# Hiding a phase edge with steps: response to changes of mask, dose and optics

## Question

A clear area of a KrF phase-shifting mask ($\lambda$ = 248 nm) contains a phase transition of 180° that must not print. The transition is built as a staircase with the levels 0°, 60°, 120° and 180°. The resist threshold is $I_t$ = 0.7 of the clear-field intensity, and the model lens has an assumed numerical aperture NA = 0.6.

Find the least number of steps that hides the transition. Then predict the sign and size of the effect of each change below, first by reasoning and then by calculation. The changes are made one at a time.

1. The three steps are replaced by four, or by two.
2. The dose is lowered or raised by 10 %.
3. (a) All etch depths are off by ±5 %. (b) The 60° level alone is off by ±5°.
4. The numerical aperture is raised to 0.7.
5. The axial illumination is replaced by two equally strong, mutually incoherent plane waves, tilted across the edge to the pupil positions $\pm\sigma$, with $\sigma$ = 0.5.
6. The wafer is moved out of focus by 100 nm, or by 200 nm.
7. The two terraces between the steps are given a finite width $w$.

## Premises

All results belong to the following model.

- The mask is thin. Its transmission is $t(x)=e^{i\Phi(x)}$, the phase $\Phi$ is proportional to the etch depth, and the edges are straight and infinitely long. Lengths are given at wafer scale.
- Imaging is scalar, in a medium of refractive index 1. The lens passes the spatial frequencies $|f|\le \mathrm{NA}/\lambda$ with unit weight and blocks the rest. With $X=kx$, $k=2\pi\,\mathrm{NA}/\lambda$ and $u=f\lambda/\mathrm{NA}$, a Fourier component is $e^{iuX}$ and the pupil is $|u|\le 1$.
- Unless a change says otherwise, the mask is lit by one axial plane wave, the wafer is in focus, and each step is imaged as an isolated edge. Part 7 derives a spacing above which the last premise leads to the right verdict for the three-step mask with unchanged phase levels, dose and optics.
- The intensity $I$ is normalised to the clear field. A positive resist clears where the local dose $DI$ reaches a fixed value $D_t$, so that $I_t=D_t/D$, with $0<I_t<1$. The transition is hidden if $I\ge I_t$ everywhere.

## Reference case

Take one step at $X=0$ from phase 0 to phase $\varphi$, with $0<\varphi\le\pi$, and write $c=\cos(\varphi/2)$ and $s=\sin(\varphi/2)$. The transmission is a constant plus an odd part:

$$t=e^{i\varphi/2}\,(c+is\,\operatorname{sgn}X),\qquad \operatorname{sgn}X=\frac{2}{\pi}\int_0^\infty\frac{\sin uX}{u}\,du .$$

The lens passes the constant and cuts the integral off at $u=1$. Without the common phase factor, the image field is

$$E=c+is\,g(X),\qquad g(X)=\frac{2}{\pi}\int_0^1\frac{\sin uX}{u}\,du=\frac{2}{\pi}\operatorname{Si}(X), \tag{1}$$

where Si is the sine integral. Since $g$ is real, the two terms are in quadrature:

$$I(X)=c^2+s^2g^2(X). \tag{2}$$

The function $g$ vanishes at the edge and tends to $\pm1$ far from it. The image is therefore a dip in a field of unit intensity, with its minimum $\cos^2(\varphi/2)$ at the edge. For a transition of $\pi$ split into $N$ equal steps,

$$I_{\min}=\cos^2\frac{\pi}{2N}. \tag{3}$$

Put $\theta=\arccos\sqrt{I_t}$. A step is hidden if $\varphi\le\varphi_{\max}=2\theta$, so the staircase is hidden if

$$N\ge N^*=\frac{\pi}{2\arccos\sqrt{I_t}}. \tag{4}$$

Unequal steps cannot lower this number. Among $N$ positive steps that add up to $\pi$, the largest is at least $\pi/N$, and the largest step makes the deepest dip.

For the given threshold, $\varphi_{\max}$ = 66.4° and $N^*$ = 2.71. **Three steps are needed, and three suffice.** Each edge of the given mask has the minimum $I_0=\cos^2(\pi/6)=3/4$, which lies 0.050 above the threshold. The dip may lose the fraction $1-I_t/I_0$ = 6.67 % of its intensity before it prints.

## 1. Number of steps

**Reasoning.** At the edge the field is the mean of two unit phasors, and the mean is longer when the angle between them is smaller. More steps therefore raise the minimum. The depth of the dip is $\sin^2(\pi/2N)$, which varies as $1/N^2$ to leading order in the step angle. Scaling the reference depth of 1/4 by $(3/4)^2$ predicts a minimum near 0.86 for four steps. Scaling it by $(3/2)^2$ predicts a minimum near 0.44 for two.

**Calculation.** Equation (3) gives 0.854 for four steps, a gain of 0.104. For two steps it gives 0.500, a loss of 0.250, and both edges print. Removing a step costs more than adding one gains, because the depth is a convex function of $N$ over this range.

## 2. Dose

**Reasoning.** The normalised image does not contain the dose, but $I_t=D_t/D$ does. A lower dose raises the threshold, reduces the permitted step and increases $N^*$. The three-step mask tolerates a loss of 6.67 %, so a loss of 10 % must make it print. Two steps require $I_t\le1/2$, which takes a dose increase of 40 %. The proposed increase therefore saves no step.

For the size of the response, differentiate $I_t=\cos^2\theta$, which gives $d\theta/dI_t=-1/(2\sin\theta\cos\theta)$. With $N^*=\pi/(2\theta)$ and $I_t\propto1/D$,

$$\frac{d\ln N^*}{d\ln D}=-\frac{\cot\theta}{2\theta}. \tag{5}$$

The magnitude of this logarithmic slope is 1.32. To first order, $N^*$ should move to 3.07 at the lower dose and to 2.35 at the higher dose.

**Calculation.** At the lower dose the threshold is 0.778, and (4) gives $N^*$ = 3.20. Four steps are now needed. At the higher dose the threshold is 0.636 and $N^*$ = 2.43, so three steps are still needed. The bound $N^*$ responds smoothly to the dose, while the number of steps jumps when $N^*$ crosses an integer.

## 3. Etch errors

**Reasoning.** The minimum of one edge responds to its step angle with the slope

$$\frac{d}{d\varphi}\cos^2\frac{\varphi}{2}=-\frac12\sin\varphi . \tag{6}$$

At $\varphi=\pi/3$ this is a loss of 0.0076 per degree of added step.

(a) A common relative depth error $\varepsilon$ changes each step by $\varepsilon\varphi$. A deeper etch lowers all three minima and a shallower etch raises them, by about 0.0227 for the stated error.

(b) An error $\delta$ in one intermediate level enlarges one neighbouring step by $|\delta|$ and reduces the other by the same amount. The enlarged step decides whether a line prints. The lowest intensity thus falls for either sign of $\delta$, and it falls in first order, by about 0.0378.

**Calculation.** In case (a),

$$I_{\min}=\cos^2\frac{\pi(1+\varepsilon)}{6}.$$

This is 0.727 for the deeper etch and 0.772 for the shallower one. The shallower etch gains because its total transition has shrunk to 171°. The deeper etch reaches the threshold at $\varepsilon=3\varphi_{\max}/\pi-1$, which is 10.7 %.

In case (b) the steps are $\pi/3+\delta$, $\pi/3-\delta$ and $\pi/3$, so that

$$I_{\min}=\cos^2\left(\frac{\pi}{6}+\frac{|\delta|}{2}\right).$$

This is 0.711, a loss of 0.0387. The transition stays hidden as long as $|\delta|\le\varphi_{\max}-\pi/3$, which is 6.42°. As a function of $\delta$, the lowest intensity has a corner at its maximum $\delta=0$.

## 4. Numerical aperture

**Reasoning.** An isolated step has no length of its own. In focus, the aperture enters (2) through $X=kx$ and nowhere else, so changing it rescales the horizontal axis of the image. The depth of the dip and the number of steps stay the same, and the width varies as $1/\mathrm{NA}$.

**Calculation.** By (2), the dip has half its depth where $g^2=1/2$, whatever the step angle. The first positive root of $\operatorname{Si}(X_h)=\pi/(2\sqrt2)$ is $X_h$ = 1.20. The full width at half depth is

$$\Delta x=\frac{2X_h}{k}=\frac{X_h}{\pi}\,\frac{\lambda}{\mathrm{NA}} .$$

It falls from 158 nm to 136 nm, that is by 14.3 %. The minimum remains 3/4, and $N^*$ remains 2.71.

## 5. Two tilted waves

**Reasoning.** Under axial light the odd part of the mask contributes nothing at the edge, because the frequencies $+u$ and $-u$ cancel in pairs. A tilt shifts the pass band and leaves a band of width $2\sigma$ near $|u|=1$ without partners. To first order in $\sigma$, this band supplies an amplitude $2\sigma s/\pi$ at the edge. Its interference with the constant $c$ has opposite signs for the two waves and drops out of the summed intensity, but its square remains. The dip should rise by about $(2\sigma s/\pi)^2$ = 0.0253.

**Calculation.** For the incident wave $e^{i\sigma X}$ with $|\sigma|<1$, the lens passes the mask frequencies $-1-\sigma\le u\le1-\sigma$, which include the constant part. Apart from a phase factor the field is $c+is\,g_\sigma$, with the principal-value integral

$$g_\sigma=\frac{1}{i\pi}\,\mathrm{P}\!\!\int_{-1-\sigma}^{1-\sigma}\frac{e^{iuX}}{u}\,du=a+ib,$$

$$a=\frac{\operatorname{Si}[(1+\sigma)X]+\operatorname{Si}[(1-\sigma)X]}{\pi},\qquad b=\frac1\pi\int_{1-\sigma}^{1+\sigma}\frac{\cos uX}{u}\,du .$$

One wave gives the intensity $(c-sb)^2+s^2a^2$. Since $a$ is even in $\sigma$ and $b$ is odd, the mean over the two waves is

$$I(X)=c^2+s^2(a^2+b^2)\ge c^2. \tag{7}$$

Condition (4) therefore remains sufficient for isolated edges in focus. With $L=\ln[(1+\sigma)/(1-\sigma)]$, the expansions near the edge are $a=2X/\pi+O(X^3)$ and $b=(L-\sigma X^2)/\pi+O(X^4)$, so that

$$I(X)=c^2+\frac{s^2}{\pi^2}\left[L^2+(4-2\sigma L)X^2\right]+O(X^4).$$

Here $\sigma L$ = 0.549 is less than 2, so the bottom of the dip stays at the edge. Its intensity is $c^2+s^2L^2/\pi^2$ = 0.781, a gain of 0.0306. For two steps the same formula gives 0.561, which is below the threshold. The change adds margin but saves no step.

## 6. Defocus

Take the time factor $e^{-i\omega t}$ and count the defocus $z$ positive away from the lens. As a further premise, use the paraxial propagation phase. The pupil then carries the factor $e^{-i\beta u^2}$, with

$$\beta=\frac{\pi z\,\mathrm{NA}^2}{\lambda}.$$

The two defocus values correspond to $\beta$ = 0.456 and $\beta$ = 0.912.

**Reasoning.** The pupil factor is even in $u$, so $g$ stays odd in $X$ and the intensity at the geometrical edge stays $c^2$. But $g$ becomes complex, and the two terms of (1) are no longer in quadrature. Their interference is odd in $X$: it brightens one side of the edge and darkens the other. The dip moves sideways and becomes deeper. Reversing $z$ mirrors the image, so the loss is even in $z$ and begins in second order. The phase error averaged over the pupil is $\beta/3$, which suggests a relative loss of about $(\beta/3)^2$. That is 2.3 % for the smaller defocus and 9.2 % for the larger. Against the allowance of 6.67 %, the larger defocus should make the edges print.

**Calculation.** The edge function and the intensity are now

$$g=\frac2\pi\int_0^1e^{-i\beta u^2}\,\frac{\sin uX}{u}\,du,\qquad I=c^2+s^2|g|^2-2cs\operatorname{Im}g. \tag{8}$$

For small $X$ and $\beta$, $g\approx(2X/\pi)(1-i\beta/3)$. With $\tau=2sX/\pi$, and up to terms of fourth order in $X$ and $\beta$ together,

$$I=c^2+\tfrac23\,c\beta\tau+\tau^2 .$$

The minimum lies at $\tau=-c\beta/3$, which gives

$$X_{\min}=-\frac{\pi\beta}{6}\cot\frac{\varphi}{2}+O(\beta^3),\qquad I_{\min}=\cos^2\frac\varphi2\left(1-\frac{\beta^2}{9}\right)+O(\beta^4). \tag{9}$$

For positive $z$ the dip moves toward the side of lower phase. The table compares (9) with the bottom of the dip found numerically from (8), for $\varphi=\pi/3$.

| Defocus (nm) | Shift from (9) (nm) | Shift from (8) (nm) | Minimum from (9) | Minimum from (8) |
|---|---|---|---|---|
| 100 | 27.2 | 26.9 | 0.733 | 0.733 |
| 200 | 54.4 | 52.1 | 0.681 | 0.688 |

Doubling the defocus multiplies the loss by 3.70, against the factor 4 of the second-order formula. At the larger defocus the edges print.

To second order in $\beta$, the threshold is reached at

$$|z|=\frac{3\lambda}{\pi\,\mathrm{NA}^2}\sqrt{1-\frac{I_t}{I_0}},$$

which is 170 nm. To the same order, defocus replaces $I_t$ in (4) by $I_t/(1-\beta^2/9)$. At the larger defocus this gives $N^*$ = 3.15, and so calls for four steps. Equation (8) with $\varphi=\pi/4$ puts the bottom of the dip at 0.786, above the threshold.

## 7. Finite terrace width

Place the three steps at $X=-W$, $0$ and $W$, with $W=kw$. The field at a point is the mask transmission weighted by the amplitude spread function $g'(X)/2=\sin X/(\pi X)$, centred on that point.

**Reasoning.** Seen from the middle edge, the two outer half-planes are equally distant and in antiphase, so their contributions cancel. The field there comes from the two terraces. As $W\to0$ they contribute nothing, and the staircase becomes one dark edge of step $\pi$. At $W=\pi$ they cover the positive central lobe of the spread function and none of its negative lobes, so the middle edge should be brighter than an isolated one. At $W=2\pi$ they also cover the first negative lobes, and it should be darker. The sign of the effect thus alternates with the width.

The size is set by the tail of $g$. Insert $1/y=\int_0^\infty e^{-yv}\,dv$ into $1-g=(2/\pi)\int_X^\infty(\sin y/y)\,dy$ and integrate over $y$. For $X>0$,

$$1-g(X)=\frac2\pi\int_0^\infty e^{-Xv}\,\frac{\cos X+v\sin X}{1+v^2}\,dv .$$

The fraction in the integrand has a magnitude of at most 1, so

$$|1-g(X)|\le\frac{2}{\pi X}, \tag{10}$$

and for large $X$ the leading term of $1-g$ is $2\cos X/(\pi X)$. The intensity should therefore swing by a fraction of about $4/(\pi W)$. At $W=2\pi$ this is 20 %, more than the allowance, so the middle edge should print.

**Calculation.** Remove the common phase $\pi/2$. The four levels become $e^{-3i\varphi/2}$, $e^{-i\varphi/2}$, $e^{i\varphi/2}$ and $e^{3i\varphi/2}$, with $\varphi=\pi/3$ and $s=1/2$. The outer levels are $-i$ and $+i$, whose mean is zero. The three jumps are $2is\,e^{-i\varphi}$, $2is$ and $2is\,e^{i\varphi}$. Each jump contributes half its value times its own edge function:

$$E(X)=is\left[e^{-i\varphi}g(X+W)+g(X)+e^{i\varphi}g(X-W)\right]. \tag{11}$$

At the middle edge $E(0)=2s\sin\varphi\;g(W)$, so that

$$I(0)=\tfrac34\,g^2(W). \tag{12}$$

| $W$ | $w$ (nm) | $I(0)$ | Compared with $I_t$ |
|---|---|---|---|
| $\pi/2$ | 103 | 0.571 | below |
| $\pi$ | 207 | 1.04 | above |
| $2\pi$ | 413 | 0.611 | below |
| $3\pi$ | 620 | 0.853 | above |
| $4\pi$ | 827 | 0.677 | below |

A value below the threshold proves that a line prints. A value above it clears the point $X=0$ and leaves the rest of the profile to be tested with (11). The table shows that widening the terraces can make the middle edge print, although (4) is satisfied throughout.

The terrace width $w$ is varied continuously in the plot of the middle-edge intensity (12), for three steps of 60° with $\lambda$ = 248 nm and NA = 0.6. The intensity rises from zero, overshoots to 1.04 at $w$ = 207 nm, and then oscillates about the isolated-edge value $I_0$ with a decreasing amplitude. Its minima at 413 nm and 827 nm fall below the threshold $I_t$ = 0.7, so the middle edge prints around these widths as well as for very narrow terraces.

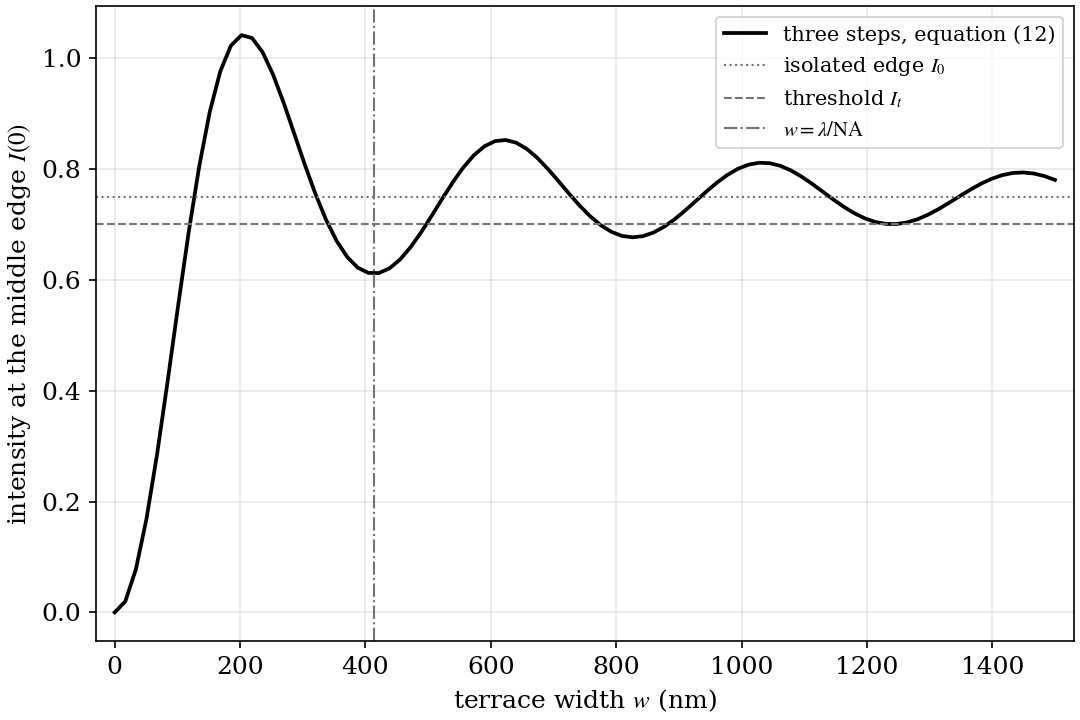

A width that clears the whole profile follows from (10). At any point, keep the edge function of the nearest step in (11) and replace the other two by their limits $\pm1$. The result is the field of an isolated step, whose modulus is at least $c$. If the other two steps lie at the distances $d_1$ and $d_2$ in $X$, the replacement changes the field by at most $(2s/\pi)(1/d_1+1/d_2)$. The sum of reciprocals is largest midway between two steps, where it equals $2/W+2/(3W)=8/(3W)$. With $s=1/2$ and $c=\sqrt{I_0}$,

$$|E(X)|\ge\sqrt{I_0}-\frac{8}{3\pi W}\quad\text{for all }X.$$

Together with (12), this shows that the lowest intensity tends to the isolated-edge value $I_0$ as $W\to\infty$. The transition is certainly hidden if

$$W\ge\frac{8}{3\pi\left(\sqrt{I_0}-\sqrt{I_t}\right)} .$$

This sufficient condition gives $w\ge$ 4.60 $\lambda/\mathrm{NA}$, or 1902 nm.

## Collected answers

The reference intensity is $I_0=3/4$. The threshold is 0.7 except where the dose is changed.

| Change | Intensity in the dip | Change from $I_0$ | Compared with threshold |
|---|---|---|---|
| Four steps | 0.854 | +0.104 | above |
| Two steps | 0.500 | −0.250 | below |
| Lower dose, $I_t$ = 0.778 | 0.750 | 0 | below |
| Higher dose, $I_t$ = 0.636 | 0.750 | 0 | above |
| All levels deeper | 0.727 | −0.0230 | above |
| All levels shallower | 0.772 | +0.0223 | above |
| One level off, either sign | 0.711 | −0.0387 | above |
| Higher aperture | 0.750 | 0 | above |
| Two tilted waves | 0.781 | +0.0306 | above |
| Defocus of ±100 nm | 0.733 | −0.0169 | above |
| Defocus of ±200 nm | 0.688 | −0.0624 | below |
| Terraces of width $\lambda/\mathrm{NA}$, middle edge | 0.611 | −0.139 | below |